\section*{How light-induced magnetisation responds to a changed condition}

Circularly polarised light travels along $+z$ through an n-type semiconductor and sets up a static magnetisation $M$ along $z$. This is the inverse Faraday effect. The question is one of response: if a single condition of the light or of the semiconductor is changed, which way does $M$ move, and by what factor? At each stop, cover the lines below and commit yourself to a sign and a size.

\subsection*{The model and its conventions}

The conduction electrons have charge $-e$, effective mass $m$ and density $N$, and they move without collisions. The host lattice is transparent and isotropic. It adds a constant $\varepsilon_b$ to the relative permittivity, independent of frequency and of the static field $B$ along $z$. The light has vacuum wavelength $\lambda=2\pi c/\omega$. Its electric field is
\begin{equation}
\mathbf E(t)=\mathrm{Re}\left[(E_+\mathbf e_+ + E_-\mathbf e_-)e^{-i\omega t}\right],\qquad
\mathbf e_\pm=\frac{\hat{\mathbf x}\pm i\hat{\mathbf y}}{\sqrt2}.
\end{equation}
The $+$ part turns from $x$ towards $y$, which is counterclockwise about $+z$. For travel along $+z$, an observer facing the source calls it left circular (L), and the $-$ part right circular (R). A pure $+$ field of rotating magnitude $E_0$ has $|E_+|^2=2E_0^2$.

Intensities are those inside the semiconductor, $I_\pm=\frac12 n\varepsilon_0c|E_\pm|^2$, where $n$ is the refractive index at $B=0$. The Verdet constant $V$, in rad/(T\,m), is positive if light travelling along $B$ has its plane of polarisation turned counterclockwise about $B$.

\subsection*{From Faraday rotation to magnetisation}

For a lossless medium and a slowly switched light field, Pitaevskii's theorem gives the time-averaged contribution of the light to the free energy density, taken at fixed field amplitudes:
\begin{equation}
F=-\frac{\varepsilon_0}{4}\left(\varepsilon_+|E_+|^2+\varepsilon_-|E_-|^2\right),\qquad
M=-\left(\frac{\partial F}{\partial B}\right)_{E_\pm,\,\omega}.
\label{eq:free}
\end{equation}
Here $\varepsilon_\pm$ are the relative permittivities for the two senses of rotation.

\textbf{Stop.} How is $\partial\varepsilon_-/\partial B$ related to $\partial\varepsilon_+/\partial B$ at $B=0$?

A half turn about $x$ reverses $B$ and exchanges the two senses. An isotropic medium therefore has $\varepsilon_-(B)=\varepsilon_+(-B)$, and the two slopes are opposite. Hence
\begin{equation}
M=\frac{\varepsilon_0}{4}\frac{\partial\varepsilon_+}{\partial B}\left(|E_+|^2-|E_-|^2\right).
\label{eq:slope}
\end{equation}

The same slope sets the Faraday rotation. Linear light polarised along $x$ is an equal sum of the two circular parts. After a length $z$ their phases differ by $2\delta=\omega(n_+-n_-)z/c$, and the field points along $(\cos\delta,-\sin\delta)$. The plane has turned by $-\delta$, so
\begin{equation}
V=\frac{\omega}{2c}\frac{\partial(n_--n_+)}{\partial B}=-\frac{\omega}{2nc}\frac{\partial\varepsilon_+}{\partial B}.
\label{eq:verdet}
\end{equation}
Eliminating the slope between \eqref{eq:slope} and \eqref{eq:verdet}, and using the definition of $I_\pm$, gives the Pitaevskii--Pershan relation
\begin{equation}
M=-\frac{V}{\omega}(I_+-I_-)=\frac{\lambda V}{2\pi c}(I_R-I_L).
\label{eq:pp}
\end{equation}

\subsection*{The free-carrier limit}

Write the position of an electron in its forced orbit as $u=x+iy$. In a pure $+$ field,
\begin{equation}
m\ddot u=-eE_0e^{i\omega t}+ieB\dot u,\qquad
u=\frac{eE_0\,e^{i\omega t}}{m\omega(\omega-\omega_c)},\qquad \omega_c=\frac{eB}{m}.
\label{eq:orbit}
\end{equation}
The polarisation is $-Neu$, which yields
\begin{equation}
\varepsilon_\pm=\varepsilon_b-\frac{\omega_p^2}{\omega(\omega\mp\omega_c)},\qquad
\omega_p^2=\frac{Ne^2}{\varepsilon_0m}.
\label{eq:drude}
\end{equation}

\textbf{Stop.} Does $M$ point along $+z$ or $-z$ for the $+$ sense?

The electron circulates counterclockwise, but its charge is negative, so its orbital moment points along $-z$. The calculation agrees. Putting the slope of \eqref{eq:drude} at $B=0$ into \eqref{eq:verdet} and \eqref{eq:slope} gives
\begin{equation}
V=\frac{e\omega_p^2}{2ncm\omega^2},\qquad
M=-\frac{e\varepsilon_0\omega_p^2E_0^2}{2m\omega^3}.
\label{eq:limit}
\end{equation}
The orbit provides a second route. Its radius at $B=0$ is $r=eE_0/(m\omega^2)$, and $N$ electrons per volume carry the moment density $-Ne\omega r^2/2$, which is the same $M$.

\subsection*{The reference case}

Take pure $+$ light with $\lambda=$ 1064 nm and intensity 10⁹ W/cm$^2$. The assumed parameters of the model semiconductor are $N=$ 5 × 10¹⁹ cm$^{-3}$, $m=$ 0.1 free-electron masses and $\varepsilon_b=$ 12. The index follows from
\begin{equation}
n^2=\varepsilon_b-\frac{\omega_p^2}{\omega^2},
\label{eq:index}
\end{equation}
which gives $n=$ 3.39. The rotating field has magnitude $E_0=$ 3.33 × 10⁷ V/m, and the orbit radius is 0.0187 nm. The Verdet constant is 439 rad/(T\,m), and the magnetisation is $M=$ −2.48 A/m.

In the first five changes below, the intensity inside the semiconductor is held fixed. Since $I=n\varepsilon_0cE_0^2$ for pure circular light, \eqref{eq:limit} then reads
\begin{equation}
M=-\frac{e\,\omega_p^2\,I}{2ncm\omega^3}.
\label{eq:fixedI}
\end{equation}
Each change starts again from the reference case.

\subsection*{Change 1: the polarisation becomes elliptical}

The field now traces an ellipse in the same sense, with a ratio of minor to major axis of 0.5. \textbf{Predict:} does $|M|$ fall in proportion to the axis ratio?

\emph{Reasoning.} The sense of circulation is kept, so the sign stays. A linear field would drive electrons along a line and give no moment, so $|M|$ must fall. Yet the minor axis shrinks while the major axis grows to keep the intensity, so the loss is milder than the axis ratio suggests.

\emph{Calculation.} For semi-axes $a$ and $b$, $E_\pm=(a\pm b)/\sqrt2$. The factor is therefore
\begin{equation}
\frac{I_+-I_-}{I_++I_-}=\frac{2ab}{a^2+b^2},
\end{equation}
which is 0.800. Reversing the circulation exchanges $I_+$ and $I_-$ and reverses $M$.

\subsection*{Change 2: the wavelength is doubled}

\textbf{Predict:} relation \eqref{eq:pp} contains one factor $\lambda$. Does $M$ double?

\emph{Reasoning.} It would if $V$ stayed constant. But a slower field gives each electron more time to be displaced, and $V$ grows too. Equation \eqref{eq:limit} has $V\propto1/(n\omega^2)$, so two further factors of 2 appear and the total is 8 before the index is considered. The index falls at the lower frequency, so the same intensity requires a stronger field. The factor must exceed 8, with no change of sign.

\emph{Calculation.} With $n'$ the index from \eqref{eq:index} at $\omega/2$, the factor is $8n/n'$, which is 8.59. The new magnetisation is −21.3 A/m.

The full factor on $M$ is compared with two simpler estimates, one that keeps the index at its reference value and one that keeps $V$ there, as the wavelength grows from 1064 nm. The intensity is fixed, with $N=$ 5 × 10¹⁹ cm$^{-3}$, $m=$ 0.1 free-electron masses and $\varepsilon_b=$ 12. At the doubled wavelength the constant-index estimate is only slightly low, while the constant-$V$ estimate is already far too small; towards longer wavelengths the full curve pulls away from both as the index falls.

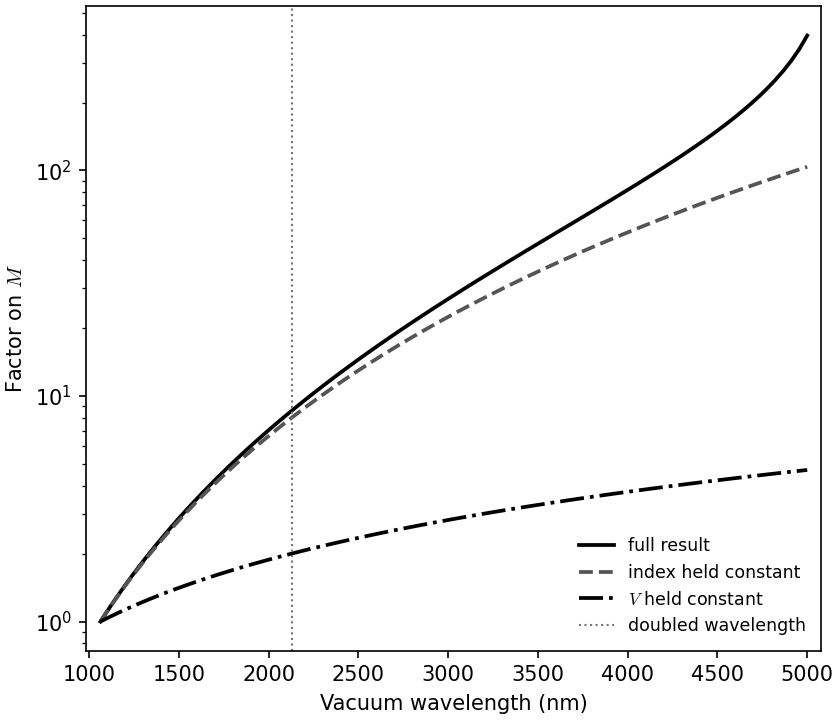

\subsection*{Change 3: the carrier density is doubled}

\textbf{Predict:} is the factor below 2, equal to 2 or above 2?

\emph{Reasoning.} Twice as many orbits give twice the moment if each orbit keeps its size. The extra electrons lower the index, however, and at fixed intensity $E_0^2\propto1/n$ rises. Each orbit grows, and the factor lies above 2.

\emph{Calculation.} Now $n'^2=\varepsilon_b-2\omega_p^2/\omega^2$, and the factor $2n/n'$ is 2.05.

\subsection*{Change 4: the effective mass is halved}

\textbf{Predict:} equation \eqref{eq:fixedI} shows one factor $1/m$. Is that all?

\emph{Reasoning.} At a given field, a lighter electron moves on an orbit of twice the radius. The moment depends on the enclosed area, so it grows fourfold. In the formula the second factor $1/m$ sits inside $\omega_p^2$. The index drops just as it did when the density was doubled, because $\omega_p^2$ depends on $N/m$. The factor must exceed 4.

\emph{Calculation.} The factor $4n/n'$, with the $n'$ of Change 3, is 4.09.

\subsection*{Change 5: the carriers become positive}

Replace the electrons by carriers of charge $+e$ with the same mass and density. \textbf{Predict:} the force reverses and so does the charge. Do the two reversals cancel?

\emph{Reasoning.} Reversing the force shifts each carrier to the opposite side of its orbit, but the sense of circulation is still that of the light. The reversed charge therefore acts alone, and $M$ changes sign.

\emph{Calculation.} The moment density becomes $+Ne\omega r^2/2$ with the same $r$, because $r$ depends on the magnitude of the charge. The factor is $-1$ and $M=$ 2.48 A/m. The Verdet constant changes sign as well, as \eqref{eq:pp} requires.

\subsection*{Change 6: a static field is applied}

Let $B=$ 10 T point along $+z$, and hold $E_0$ fixed instead of the intensity. $M$ now denotes the light-induced part of the magnetisation. \textbf{Predict:} does $|M|$ rise or fall, and what happens if $B$ is reversed?

\emph{Reasoning.} In a field along $+z$, a free electron circulates counterclockwise, as the light does. Since $\omega_c<\omega$ here, the field brings the electron's own rotation closer to that of the light. The orbit widens and $|M|$ rises. Reversing $B$ moves the two rotations apart, and $|M|$ falls.

\emph{Calculation.} By \eqref{eq:orbit} the radius scales as $1/(\omega-\omega_c)$, and the moment scales as its square:
\begin{equation}
\frac{M(B)}{M(0)}=\frac{1}{(1-\omega_c/\omega)^2}.
\end{equation}
The derivative of $\varepsilon_+$ in \eqref{eq:drude} at finite $B$ gives the same ratio. With $\omega_c/\omega=$ 0.00993, the factor is 1.020 for $B$ along $+z$ and 0.9804 for $B$ along $-z$.

\subsection*{Collect the responses}

\begin{center}
\begin{tabular}{lll}
Change & Held fixed & Factor on $M$\\
\hline
Elliptical light, same sense & intensity & 0.800\\
Wavelength doubled & intensity & 8.59\\
Density doubled & intensity & 2.05\\
Mass halved & intensity & 4.09\\
Charge reversed & intensity & $-1$\\
Static field along $+z$ & $E_0$ & 1.020\\
\end{tabular}
\end{center}

\subsection*{A last prediction: two changes together}

Double the wavelength and reduce the carrier density to one quarter, at fixed intensity. \textbf{Predict} the factor without computing an index.

\emph{Reasoning.} The ratio $\omega_p^2/\omega^2$ is unchanged, because both parts fall to one quarter. By \eqref{eq:index} the index is unchanged, and by \eqref{eq:limit} so is $V$. The single factor $\lambda$ in \eqref{eq:pp} is all that remains, so $M$ doubles.

\emph{Calculation.} In \eqref{eq:fixedI}, $\omega_p^2$ contributes $1/4$ and $1/\omega^3$ contributes 8. Their product is 2, and the magnetisation becomes −4.96 A/m. The guess that failed in Change 2 holds here because the density was chosen to keep $V$ constant.